# The virtual station of a two-cell line when transfer takes time

## The line and the assumption

I consider a model pilot line for GaN transistors with two cells, each holding one tool. Wafers are released at a rate $r$ and visit steps 1, 2, 3 and 4 in that order. Steps 1 and 4 run on tool A, steps 2 and 3 on tool B. Step $k$ takes a mean time $m_k$ per wafer, and I write $\rho_k=rm_k$. Tool A gives priority to step 4 and tool B to step 2. Priority is preemptive: an interrupted wafer resumes later without loss. Neither tool idles while a wafer waits at it, and the queues have no size limit. This is the Lu–Kumar line.

I take both tools to be loaded below one,

$$\rho_A=\rho_1+\rho_4<1,\qquad \rho_B=\rho_2+\rho_3<1. \tag{1}$$

The result I am examining says that stability, meaning that any initial backlog drains away, also requires

$$rM<1,\qquad M=m_2+m_4, \tag{2}$$

although steps 2 and 4 run on different tools. The two steps behave as if they shared one tool, the virtual station.

The assumption I want to drop is that a wafer passes from one cell to the other instantly. I replace it by a fixed transit time $\tau_1$ from A to B, between steps 1 and 2, and a fixed transit time $\tau_2$ from B to A, between steps 3 and 4. Their sum is $\tau=\tau_1+\tau_2$. Transit occupies neither tool, and any number of wafers can be under way at once. By work in process I mean all wafers released and not yet finished, including those in transit.

## Where instant transfer enters

For this section I treat wafers as discrete and set $\tau=0$. The processing times of each step are independent and identically distributed, and no two completions fall at the same instant. Let $Q_k$ count the wafers at step $k$, including one in process, and let the line start with $Q_2Q_4=0$.

Queue 2 gains a wafer when step 1 is completed. Tool A must have been working on step 1 just before, so by the priority rule $Q_4=0$, and this completion leaves $Q_4$ unchanged. Queue 4 gains a wafer when step 3 is completed, which by the same reasoning happens with $Q_2=0$. No other event raises either queue. Hence

$$Q_2(t)\,Q_4(t)=0\quad\text{for all }t\ge 0. \tag{3}$$

Steps 2 and 4 therefore never run together, and the times spent on them up to time $t$ add up to at most $t$. Apart from the wafers present at the start, every finished wafer has received both steps. By the law of large numbers the long-run output rate is at most $1/M$. If $rM>1$, the work in process grows at a long-run rate of at least $r-1/M$, whatever the loads in (1) are.

Instant transfer entered when I identified a completion at one tool with an arrival at the other. With transit, a wafer joins queue 2 at time $t$ because $Q_4$ was zero at $t-\tau_1$, and this says nothing about $Q_4(t)$. The proof of (3) fails. Steps 2 and 4 can now overlap, which adds capacity to the virtual station. Both can also stand idle while the work they need is in transit, which removes capacity. To find the sign of the net effect I have to follow the motion through a whole cycle.

## One cycle with transit

From here on I use a deterministic fluid model. The queues are continuous, the releases are steady, and a step that gets a fraction $u_k$ of its tool's time passes wafers at the rate $u_k/m_k$. A priority step with a positive queue takes the whole tool. With an empty queue it takes the fraction needed to pass its inflow, up to the whole tool. The other step uses the remaining time by the same rule.

Besides (1), I assume that the two low-priority steps are fast in the sense that

$$m_1<m_2,\qquad v\equiv\frac{1-\rho_2}{m_3}>\frac{1}{m_4}. \tag{4}$$

Here $v$ is the rate that step 3 can reach while step 2 passes a flow $r$. At $t=0$ queue 1 holds a backlog $x>0$, and the other queues and both transit paths are empty.

**Step 2 holds tool B.** Until work for step 4 arrives, the cumulative output of step 1 is $\min(t/m_1,\;x+rt)$. This output reaches B a time $\tau_1$ later. Because $m_1<m_2$, queue 2 becomes positive at once and step 3 is shut out. Queue 2 empties after step 2 has run for a time $\theta$ given by $\theta/m_2=x+r\theta$, so that

$$\theta=m_2P,\qquad P=\frac{x}{1-\rho_2}. \tag{5}$$

At $t=\tau_1+\theta$ the $P$ wafers that have passed step 2 all stand in queue 3. Queue 1 has emptied before $t=\theta$, again because $m_1<m_2$, and step 1 is passing the releases at the rate $r$.

**Step 4 takes tool A.** Step 2 now needs the fraction $\rho_2$ of tool B, and step 3 starts at the rate $v$. Its first output reaches A at $t=\theta+\tau$. By (4) it arrives faster than step 4 can pass it, so queue 4 becomes positive and step 1 stops. The number of wafers that have passed step 1 by then is

$$N=x+r(\theta+\tau)=P+r\tau. \tag{6}$$

The term $r\tau$ counts the wafers that step 1 admits because step 4 starts later by $\tau$.

**Step 4 finishes the batch.** I need to show that step 4 runs without a break until all $N$ wafers are finished. At B, let $s$ be the time since step 3 started. At A, let $s$ be the time since step 4 started. The two origins differ by $\tau_2$, so output leaving B at a given $s$ reaches A at the same $s$.

The last of the $N$ wafers reaches B at $t=\theta+\tau+\tau_1$, which is $s=\tau$. The cumulative supply $S$ to queue 3 and the cumulative capacity $C$ left for step 3 are therefore

$$S(s)=P+r\min(s,\tau),\qquad C(s)=v\min(s,\tau)+\frac{\max(s-\tau,0)}{m_3}.$$

Since $1/m_3>v>1/m_4>r$, capacity accumulates faster than supply, and queue 3 stays empty once it has emptied. The cumulative output of step 3 is thus $\min(C,S)$. Up to its first return to zero, queue 4 holds

$$Q_4(s)=\min\big(C(s),S(s)\big)-\frac{s}{m_4}.$$

The difference $C-s/m_4$ is positive for all $s>0$. The difference $S-s/m_4$ starts at $P$ and falls monotonically, so it has a single zero. That zero lies at $s=Nm_4$ provided that

$$Nm_4>\tau, \tag{7}$$

which I adopt as a premise on the initial backlog.

At this point all $N$ wafers have left. Queue 1 holds what was released while step 4 had the tool, and everything else is empty. The state has the form I started from, with a new backlog $x'$ after a cycle of length $T$:

$$x'=rm_4N=\rho_4N,\qquad T=\theta+\tau+Nm_4. \tag{8}$$

No wafer leaves the line before $t=\theta+\tau$. The work in process therefore rises linearly from $x$ to $N$ and then falls linearly to $x'$. So $N$ is both the batch finished in the cycle and the peak work in process.

## The map from cycle to cycle

Inserting $x'$ in (5) and (6) gives the peak of the next cycle:

$$N_{n+1}=\lambda N_n+r\tau,\qquad \lambda=\frac{\rho_4}{1-\rho_2},\qquad 1-\lambda=\frac{1-rM}{1-\rho_2}. \tag{9}$$

To iterate this map I need (7) to carry over from one cycle to the next. If $N_nm_4>\tau$, then $N_{n+1}m_4>(\lambda+\rho_4)\tau$, so it is enough that $\lambda+\rho_4>1$. The sum $\lambda+\rho_4$ increases with $r$ and equals one where $m_2m_4r^2-(m_2+2m_4)r+1=0$. Taking the smaller root, I restrict the release rate to

$$r>r_1=\frac{m_2+2m_4-\sqrt{m_2^2+4m_4^2}}{2m_2m_4}. \tag{10}$$

At $r=1/M$ the sum is $1+\rho_4$, so $r_1<1/M$ and the range (10) includes the threshold. For $\lambda\ne1$ the solution of (9) is

$$N_n=N^*+\lambda^n\,(N_0-N^*),\qquad N^*=\frac{r\tau}{1-\lambda}. \tag{11}$$

In the limit $\tau\to0$, premise (7) holds for any positive backlog and (10) is not needed. Then $N_n=\lambda^nN_0$ and $T_n=MN_n$. For $rM<1$ the cycle lengths form a convergent geometric series, and an initial backlog $x_0$ drains in the time $Mx_0/(1-rM)$. For $rM=1$ it returns undiminished, and for $rM>1$ it is multiplied by $\lambda>1$ in every cycle. This recovers (2), including the strict inequality.

Transit leaves the multiplier $\lambda$ unchanged and adds the constant $r\tau$ to the map. I made no expansion in $\tau$, so under the premises (1), (4), (7) and (10) this linear term is the whole correction to the map.

## The correction is a dead time of the virtual station

From (5) and (6), $\theta=m_2(N-r\tau)$. The cycle length in (8) becomes

$$T=NM+\sigma,\qquad \sigma=(1-\rho_2)\,\tau. \tag{12}$$

The batch needs the time $NM$ on the virtual station, and each cycle costs a further time $\sigma$ that is independent of the batch size.

I can see how the two competing effects make up $\sigma$ by listing the time fractions of steps 2 and 4 through the cycle. The last column is the integral of $1-u_2-u_4$ over the interval.

| Interval | Duration | $u_2$ | $u_4$ | Time lost |
|---|---|---|---|---|
| First wafers travel to B | $\tau_1$ | 0 | 0 | $\tau_1$ |
| Queue 2 is positive | $\theta$ | 1 | 0 | 0 |
| First wafers travel back to A | $\tau_2$ | $\rho_2$ | 0 | $(1-\rho_2)\tau_2$ |
| Last wafers travel to B | $\tau_1$ | $\rho_2$ | 1 | $-\rho_2\tau_1$ |
| Step 4 runs without step 2 | $Nm_4-\tau_1$ | 0 | 1 | 0 |

The fourth row is the overlap that (3) forbade. It gains the time $\rho_2\tau_1$, which is less than the loss $\tau_1$ in the first row because $\rho_2<1$. The last column adds up to $(1-\rho_2)(\tau_1+\tau_2)$, in agreement with (12). The net effect is a loss, and it depends on the two transit times through their sum.

The output rate averaged over a cycle is

$$\frac{N}{T}=\frac{1}{M+\sigma/N}<\frac{1}{M}. \tag{13}$$

On these cycles the bound $1/M$ survives even though steps 2 and 4 overlap. Transit raises the effective processing time of the virtual station from $M$ to $M+\sigma/N$.

## Consequences on either side of the threshold

**Above the threshold.** Conservation of wafers over one cycle gives $x'=x+rT-N$, and (12) gives $N=(T-\sigma)/M$. Summing over $n$ cycles that end at the time $t_n=T_0+\dots+T_{n-1}$, I get

$$x_n=x_0+\left(r-\frac1M\right)t_n+\frac{n\sigma}{M}. \tag{14}$$

The second term is the linear growth found with instant transfer, and the third is the correction. For $\lambda>1$ the constant $N^*$ in (11) is negative, so $N_n$ and $t_n$ grow geometrically with $n$. The correction then grows as the logarithm of the elapsed time, and the ratio $x_n/t_n$, taken at the ends of cycles, tends to $r-1/M$.

**At the threshold.** For $\lambda=1$ the map gives $N_n=N_0+nr\tau$. The backlog that merely recurred with instant transfer now grows without bound.

**Below the threshold.** For $r_1<r<1/M$, equation (11) converges monotonically to $N^*>0$. The backlog stays bounded but no longer drains, and the line approaches a periodic motion. Its output per period equals its releases, so the period is $T^*=N^*/r$:

$$N^*=\frac{r\sigma}{1-rM},\qquad T^*=\frac{\sigma}{1-rM}. \tag{15}$$

The work in process is a triangular wave between $\rho_4N^*$ and $N^*$, whose time average $\bar N$ is the mean of these two values. Little's law applies to this periodic flow and gives the mean time $L$ from release to completion:

$$\bar N=\frac{1+\rho_4}{2}\,N^*,\qquad L=\frac{\bar N}{r}=\frac{1+\rho_4}{2(1-\lambda)}\,\tau. \tag{16}$$

By (1), the same fluid model also admits a steady flow with $u_k=\rho_k$ and all queues empty. That flow holds $r\tau$ wafers, all in transit, and has the lead time $\tau$. A line started from a backlog that satisfies (7) does not reach it. Since (10) means $1-\lambda<\rho_4$, the ratio $L/\tau$ exceeds $(1+\rho_4)/(2\rho_4)$ and hence exceeds one. It diverges as $rM\to1$.

## The corrected bound on the release rate

I now ask for the largest release rate at which the peak $N^*$ stays within an allowance of $K$ wafers. The allowance is a planning target and does not block releases, so the dynamics are unchanged. I take $Km_4>\tau$, so that a cycle with peak $K$ satisfies (7).

The peak $N^*$ increases with $r$. By (15), the requirement $N^*\le K$ is

$$r\left[M+\frac{(1-\rho_2)\,\tau}{K}\right]\le1. \tag{17}$$

This is the form that (2) takes with transit and a finite allowance. Equality gives the quadratic $m_2\tau r^2-(KM+\tau)r+K=0$. Its left side is positive at $r=0$ and equals $-m_4\tau/M^2$ at $r=1/M$, so the limiting rate is the smaller root:

$$r_K=\frac{2K}{KM+\tau+\sqrt{(KM+\tau)^2-4Km_2\tau}}. \tag{18}$$

To expand it I set $y=r_KM$ and $\epsilon=\tau/(KM)$, which turns the quadratic into $1-y=\epsilon\,y\,(1-m_2y/M)$. Putting $y=1$ on the right gives the first order, and one more iteration gives the second:

$$r_KM=1-\frac{m_4\,\tau}{KM^2}+\frac{m_4(m_4-m_2)\,\tau^2}{K^2M^4}+O(\epsilon^3). \tag{19}$$

The first correction is the fraction $m_4\tau/(KM^2)$ of the virtual station's capacity. Its small parameter $\epsilon$ compares the round trip with the time the virtual station needs for $K$ wafers. The correction vanishes as $K\to\infty$, in agreement with the unchanged threshold for unbounded growth.

## Size in the pilot line

I assume processing times per wafer of $m_1$ = 2 min, $m_2$ = 6 min, $m_3$ = 1 min and $m_4$ = 4 min. I also assume transit times of $\tau_1$ = 20 min and $\tau_2$ = 10 min and an allowance of $K$ = 50 wafers. These are parameters of the model line, and the results below belong to that model.

The tool loads (1) would permit release rates up to 0.143 wafers per minute. The virtual station lowers the limit to $1/M$ = 0.100 wafers per minute, a reduction of 30 percent. The range (10) begins at $r_1$ = 0.0833 wafers per minute. Premises (1), (4) and (10) hold at every rate used below, and (7) holds for every cycle quoted.

**Above the threshold** I choose $r$ = 0.11 wafers per minute and an initial backlog of 20 wafers. The tool loads are $\rho_A$ = 0.660 and $\rho_B$ = 0.770, while $rM$ = 1.10 and $\lambda$ = 1.29. Five cycles take 6048 min and raise the backlog to 85.6 wafers. Of this increase, the linear term in (14) supplies 60.5 wafers and the transit term 5.10 wafers. The transit term of (14) is thus 7.78 percent of this increase.

**Below the threshold** I choose three release rates and evaluate (15) and (16). With instant transfer the backlog would drain at each of them.

| $r$ (wafers/min) | $rM$ | $\lambda$ | $N^*$ (wafers) | $\bar N$ (wafers) | $T^*$ (min) | $L$ (min) |
|---|---|---|---|---|---|---|
| 0.085 | 0.850 | 0.694 | 8.33 | 5.58 | 98 | 65.7 |
| 0.095 | 0.950 | 0.884 | 24.5 | 16.9 | 258 | 178 |
| 0.098 | 0.980 | 0.951 | 60.6 | 42.2 | 618 | 430 |

In the middle row the virtual station loses 24.3 min per cycle to idleness and regains 11.4 min through overlap, which leaves $\sigma$ = 12.9 min. The steady flow at this rate would hold 2.85 wafers, against a mean of 16.9 on the cycle. The lead time is 5.93 times the round trip of 30 min.

In the last row the peak exceeds the allowance although $rM<1$. By (11), meeting the allowance at that rate needs $\tau\le K(1-\lambda)/r$, which is 24.8 min.

**For the bound on the release rate** the small parameter is $\epsilon$ = 0.060. The first correction in (19) lowers the permitted rate by 2.40 percent, and the second-order term lowers it by a further 0.0288 percent of $1/M$. The closed form (18) gives $r_K$ = 0.09757 wafers per minute, which is 2.43 percent below the limit obtained with instant transfer.

The peak $N^*$ climbs ever more steeply as $r$ approaches $1/M$, and it crosses the allowance of $K$ = 50 wafers at $r_K$. I plot it against the release rate on a logarithmic vertical scale, together with the mean $\bar N$ from (16), for the assumed processing times and $\tau$ = 30 min. Both lie above the $r\tau$ wafers of the steady flow throughout, at rates where instant transfer would let the backlog drain completely.

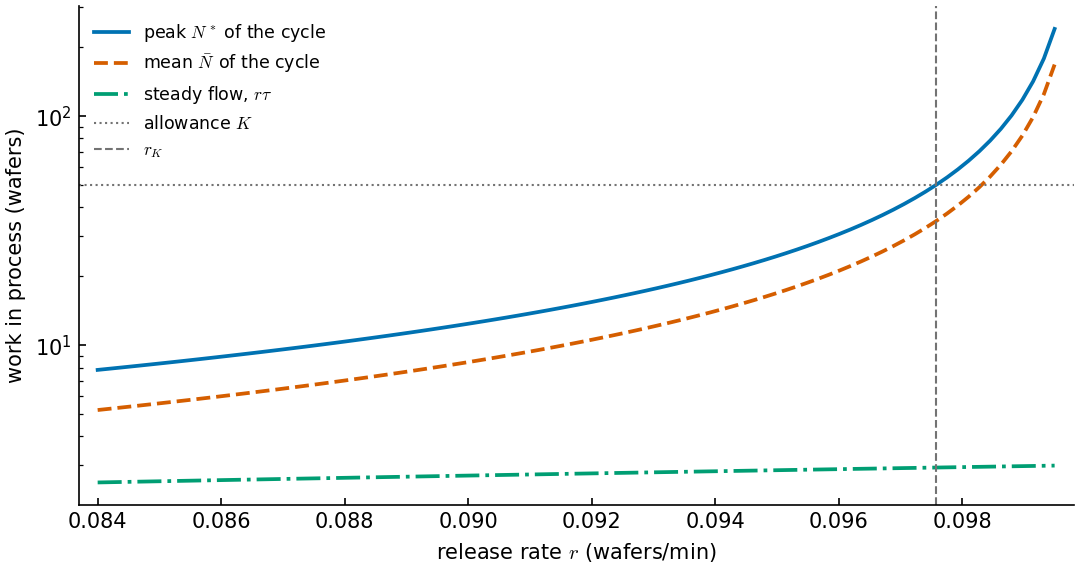

